# Löwdin partitioning with the full energy dependence

## 1. Premises and conventions

- $H$ is a finite Hermitian matrix in an orthonormal basis. $E$ is real, and a scalar next to a matrix stands for that scalar times the unit matrix.
- The basis is split into class $A$ (kept) and class $B$ (eliminated):

$$H=\begin{pmatrix}H_{AA}&H_{AB}\\H_{BA}&H_{BB}\end{pmatrix},\qquad H_{BA}=H_{AB}^\dagger,\qquad \psi=\begin{pmatrix}\psi_A\\ \psi_B\end{pmatrix}.$$

- $\mathrm{spec}(H_{BB})$ is the set of eigenvalues of $H_{BB}$. For $E\notin\mathrm{spec}(H_{BB})$ the resolvent $R(E)=(E-H_{BB})^{-1}$ exists.

## 2. Elimination of class B

The two block rows of $H\psi=E\psi$ are

$$H_{AA}\psi_A+H_{AB}\psi_B=E\psi_A,\qquad H_{BA}\psi_A+H_{BB}\psi_B=E\psi_B .$$

Let $E\notin\mathrm{spec}(H_{BB})$. The second row gives

$$\psi_B=R(E)H_{BA}\psi_A .$$

Inserted in the first row, this yields

$$H_{\rm eff}(E)\psi_A=E\psi_A,\qquad H_{\rm eff}(E)=H_{AA}+H_{AB}(E-H_{BB})^{-1}H_{BA}.$$

**Converse.** Take $\psi_A\neq0$ with $H_{\rm eff}(E)\psi_A=E\psi_A$ and define $\psi_B=R(E)H_{BA}\psi_A$. Both block rows then hold, so $\psi$ is an eigenvector of $H$ at $E$.

**Multiplicity.** The map $\psi\mapsto\psi_A$ is linear. It is injective, because $\psi_A=0$ forces $\psi_B=0$. By the converse it is onto. Hence $E$ has the same number of independent eigenvectors in both problems, and each of them has weight in $A$.

## 3. Determinant

Set $X=H_{AB}(H_{BB}-E)^{-1}$. Then $X(H_{BB}-E)=H_{AB}$ and $(H_{BB}-E)X^\dagger=H_{BA}$. Multiplying out confirms

$$H-E=\begin{pmatrix}1&X\\0&1\end{pmatrix}\begin{pmatrix}S&0\\0&H_{BB}-E\end{pmatrix}\begin{pmatrix}1&0\\X^\dagger&1\end{pmatrix},$$

$$S=H_{AA}-E-H_{AB}(H_{BB}-E)^{-1}H_{BA}=H_{\rm eff}(E)-E .$$

The sign changes in the last step because $(H_{BB}-E)^{-1}=-R(E)$. The outer factors have determinant 1, so

$$\boxed{\det(H-E)=\det(H_{BB}-E)\,\det\big(H_{\rm eff}(E)-E\big)}$$

For $E\notin\mathrm{spec}(H_{BB})$ the first factor is nonzero. The self-consistent roots of $\det(H_{\rm eff}(E)-E)=0$ are therefore precisely the eigenvalues of $H$ outside $\mathrm{spec}(H_{BB})$.

## 4. Eigenvalues inside spec($H_{BB}$)

Two kinds of eigenvector can sit at $E\in\mathrm{spec}(H_{BB})$, where $R(E)$ does not exist.

- **No weight in $A$.** With $\psi_A=0$ the rows reduce to $H_{BB}\psi_B=E\psi_B$ and $H_{AB}\psi_B=0$. Such a state lies at an eigenvalue of $H_{BB}$.
- **Weight in $A$.** Let $H_{BB}u=Eu$. Multiplying the second row by $u^\dagger$ gives $u^\dagger H_{BA}\psi_A=u^\dagger(E-H_{BB})\psi_B=0$. So $\psi_A\ne0$ is possible only if it is uncoupled from every such $u$. Section 6 gives an example of an eigenvector of this kind.

Every root thus has weight in $A$, but weight in $A$ alone does not guarantee that a level appears as a root.

## 5. Weight and monotonicity

Differentiating $(E-H_{BB})R=1$ gives $R'=-R^2$, hence

$$H_{\rm eff}'(E)=-H_{AB}R^2H_{BA}=-(RH_{BA})^\dagger(RH_{BA})\le 0 .$$

**Weight.** Normalise $\psi_A^\dagger\psi_A=1$. Then $\psi_B^\dagger\psi_B=-\psi_A^\dagger H_{\rm eff}'\psi_A$, and the share of class $A$ in the full state is

$$w_A=\frac{1}{1-\psi_A^\dagger H_{\rm eff}'(E)\psi_A}.$$

For a nondegenerate eigenvalue $\lambda_j(E)$ of $H_{\rm eff}(E)$, the Hellmann–Feynman theorem turns this into $w_A=1/(1-\lambda_j')$, taken at the root.

**Monotonicity.** Order the eigenvalues as $\lambda_1\le\lambda_2\le\dots$ and stay in an interval free of $\mathrm{spec}(H_{BB})$. For $E_a<E_b$ in it, integration of $H_{\rm eff}'\le0$ gives $H_{\rm eff}(E_b)\le H_{\rm eff}(E_a)$. Weyl's monotonicity theorem then gives $\lambda_j(E_b)\le\lambda_j(E_a)$. So $\lambda_j(E)-E$ decreases strictly, and each branch has at most one root per interval.

**Frozen energy.** If $E_r$ is a root on branch $j$ and $E_0<E_r$ lies in the same interval, then $\lambda_j(E_0)\ge\lambda_j(E_r)=E_r$. Evaluating $H_{\rm eff}$ at the fixed energy $E_0$ cannot place this level too low.

## 6. The $sp^3s^*$ model on the line Γ–X

**Premises.** Diamond lattice with cubic constant $a$ and atoms $a$, $c$ in the cell; orthonormal orbitals $s,p_x,p_y,p_z,s^*$ on each; nearest-neighbour coupling; no spin-orbit term. The vectors from $a$ to its $c$ neighbours are $\frac a4(1,1,1)$, $\frac a4(1,-1,-1)$, $\frac a4(-1,1,-1)$, $\frac a4(-1,-1,1)$. Bloch sums carry the phase $e^{i\mathbf k\cdot\mathbf r}$ of the atomic position.

On-site energies are $E_s,E_p,E_*$. Each $V$ below is 4 times the magnitude-and-sign parameter of one neighbour:

- $s$–$s$: $V_{ss}/4$; $p_x$–$p_x$: $V_{xx}/4$.
- $s$ on $a$ with $p_x$ on $c$: $\pm V_{sp}/4$, with the sign of the $x$ component of the neighbour vector. With the orbitals exchanged between the atoms the sign reverses, since $p_x$ is odd.
- $s^*$–$p_x$: as $s$–$p_x$, with $V_{*p}$. The couplings $s^*$–$s^*$ and $s^*$–$s$ are zero.
- $p_y,p_z$ follow by cubic symmetry; $p_x$–$p_y$ carries the sign of the product of the $x$ and $y$ components.

**Neighbour sums.** Let $\mathbf k=\frac{2\pi}{a}(\xi,0,0)$ and $\theta=\pi\xi/2$. The four phases are $e^{i\theta},e^{i\theta},e^{-i\theta},e^{-i\theta}$. Their mean is $\cos\theta$; weighted with the sign of $x$ it is $i\sin\theta$. Weighted with the sign of $y$, $z$, $xy$ or $xz$ it vanishes, since each pair of equal phases cancels. So $\{s,p_x,s^*\}$ decouples from $\{p_y,p_z\}$.

**Reduction to 3×3.** Replace $p_x$ by $p'=-ip_x$ on both atoms. The block coupling $a$ to $c$ becomes real and symmetric. The combinations $(|a\rangle+\sigma|c\rangle)/\sqrt2$ with $\sigma=\pm1$ then separate, and in the order $s,p',s^*$

$$H_\sigma=\begin{pmatrix}\alpha&\sigma v&0\\ \sigma v&\beta&\sigma w\\0&\sigma w&E_*\end{pmatrix},$$

$$\alpha=E_s+\sigma V_{ss}\cos\theta,\quad \beta=E_p+\sigma V_{xx}\cos\theta,\quad v=V_{sp}\sin\theta,\quad w=V_{*p}\sin\theta .$$

**Folding out $s^*$.** Here $A=\{s,p'\}$, $B=\{s^*\}$ and $H_{BB}=E_*$. For $E\ne E_*$

$$H_{\rm eff}(E)=\begin{pmatrix}\alpha&\sigma v\\ \sigma v&\beta+\dfrac{w^2}{E-E_*}\end{pmatrix},$$

$$(\alpha-E)\Big(\beta+\frac{w^2}{E-E_*}-E\Big)-v^2=0 .$$

Multiplied by $E-E_*$, the last equation is a cubic: a 2×2 matrix that depends on energy can deliver three levels.

**The excluded energy.** Expanding the determinant gives $\det(H_\sigma-E_*)=-w^2(\alpha-E_*)$. It vanishes in two cases:

- $w=0$, as at Γ: $s^*$ is an eigenvector at $E_*$ without weight in $A$.
- $\alpha=E_*$: the vector $(w,0,-v)$ is an eigenvector at $E_*$. For $w\neq0$ it has weight in $A$, yet $H_{\rm eff}(E_*)$ is undefined.

Otherwise all three levels are roots.

**Weight of $s^*$.** Let $v,w\ne0$ and let $E\ne E_*$ be a root. If $E=\alpha$, the first row would give a zero $p'$ amplitude, the third a zero $s^*$ amplitude and the second a zero $s$ amplitude. Hence $E\ne\alpha$. With $p'$ amplitude 1, the $s$ and $s^*$ amplitudes are $\sigma v/(E-\alpha)$ and $\sigma w/(E-E_*)$, so

$$w_A=\frac{1+r^2}{1+r^2+q^2},\qquad r=\frac{v}{E-\alpha},\quad q=\frac{w}{E-E_*}.$$

## 7. Numerical illustration: a silicon model

**Parameters.** At Γ the levels are $E_s\pm V_{ss}$, $E_p\pm V_{xx}$ (each threefold) and $E_*$ (twofold). Assumed model parameters are $E_s=$ −4 eV, $E_*=$ 6.7 eV, $V_{ss}=$ −8 eV, $V_{sp}=$ 5.7 eV and $V_{*p}=$ 5.4 eV.

Eight electrons per cell fill the four lowest orbital levels at Γ, which are $E_s+V_{ss}$ and the triplet $E_p-V_{xx}$. The next level is $E_p+V_{xx}$, so the gap at Γ is $2V_{xx}$. It is set equal to the compiled direct gap of Si, 3.35 eV (Tiago 2004, temperature not stated), which gives $V_{xx}=$ 1.675 eV. Choosing $E_p=V_{xx}$ puts the energy zero at the filled triplet.

**Matrix.** Take $\xi=$ 0.8 and $\sigma=+1$. Then $\alpha=$ −6.47 eV, $\beta=$ 2.19 eV, $v=$ 5.42 eV and $w=$ 5.14 eV. Since $w\ne0$ and $\alpha<E_*$, all three levels are roots of the folded equation:

| Level | $E$ (eV) | $w_A$ | weight of $s^*$ |
|---|---|---|---|
| lower | −9.42 | 0.977 | 0.0226 |
| middle | 1.21 | 0.631 | 0.369 |
| upper | 10.6 | 0.392 | 0.608 |

Direct diagonalisation of the 3×3 matrix gives the same energies. The $w_A$ add up to 2, the trace of the projector on $A$.

**Reading the middle level.** Ordered eigenvalues are continuous in $\theta$, so this level belongs to the branch that starts at $E_p+V_{xx}$ at Γ. At its own energy the $s^*$ term in the $p'$ diagonal element is −4.81 eV. Three treatments compare as follows:

- $s^*$ deleted: 4.80 eV.
- $H_{\rm eff}$ frozen at $E_0=0$: 1.81 eV.
- $H_{\rm eff}$ solved self-consistently: **1.21 eV**.

Two roots lie below $E_*$, one on each branch; as $\lambda_1\le\lambda_2$, the middle level is on $\lambda_2$. The frozen value lies above the self-consistent one, as the monotonicity of section 5 requires.

How does the treatment of $s^*$ change the middle level between Γ and X? The plot shows the three treatments against $\xi$ for $\sigma=+1$, with the model parameters above held fixed and $E_0=0$ in the frozen case. They agree at Γ, where $w=0$; with $s^*$ deleted the level then rises all the way to X, whereas the self-consistent level falls to a minimum before X, and the frozen one follows this shape at somewhat higher energy.

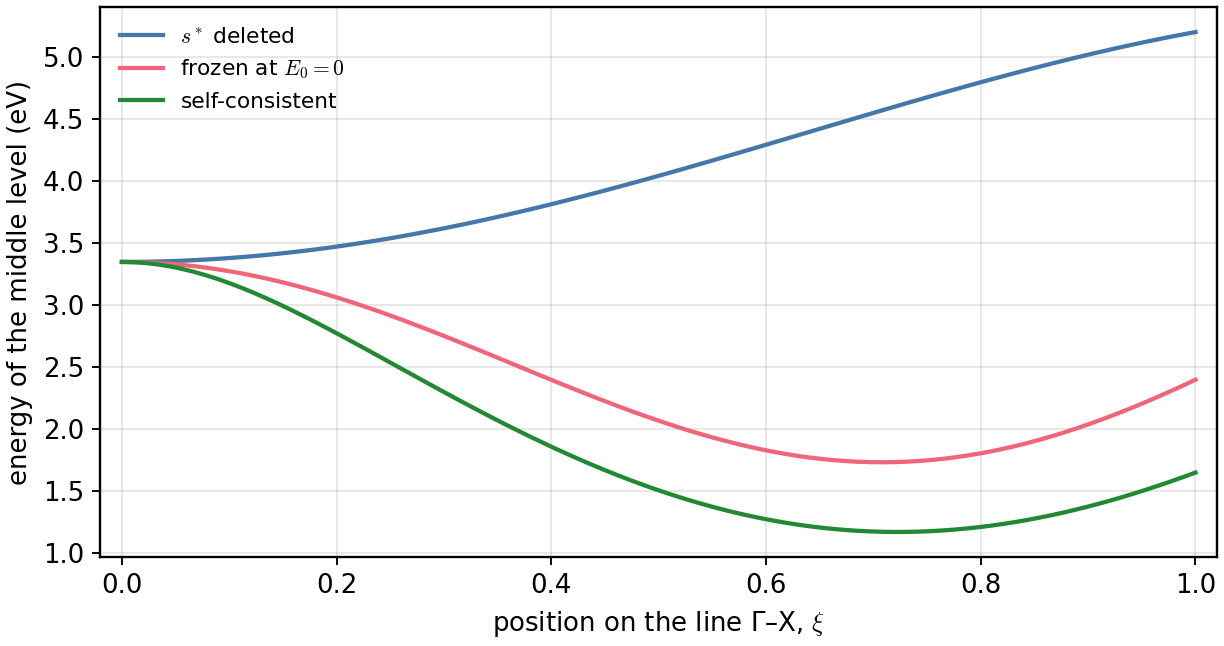

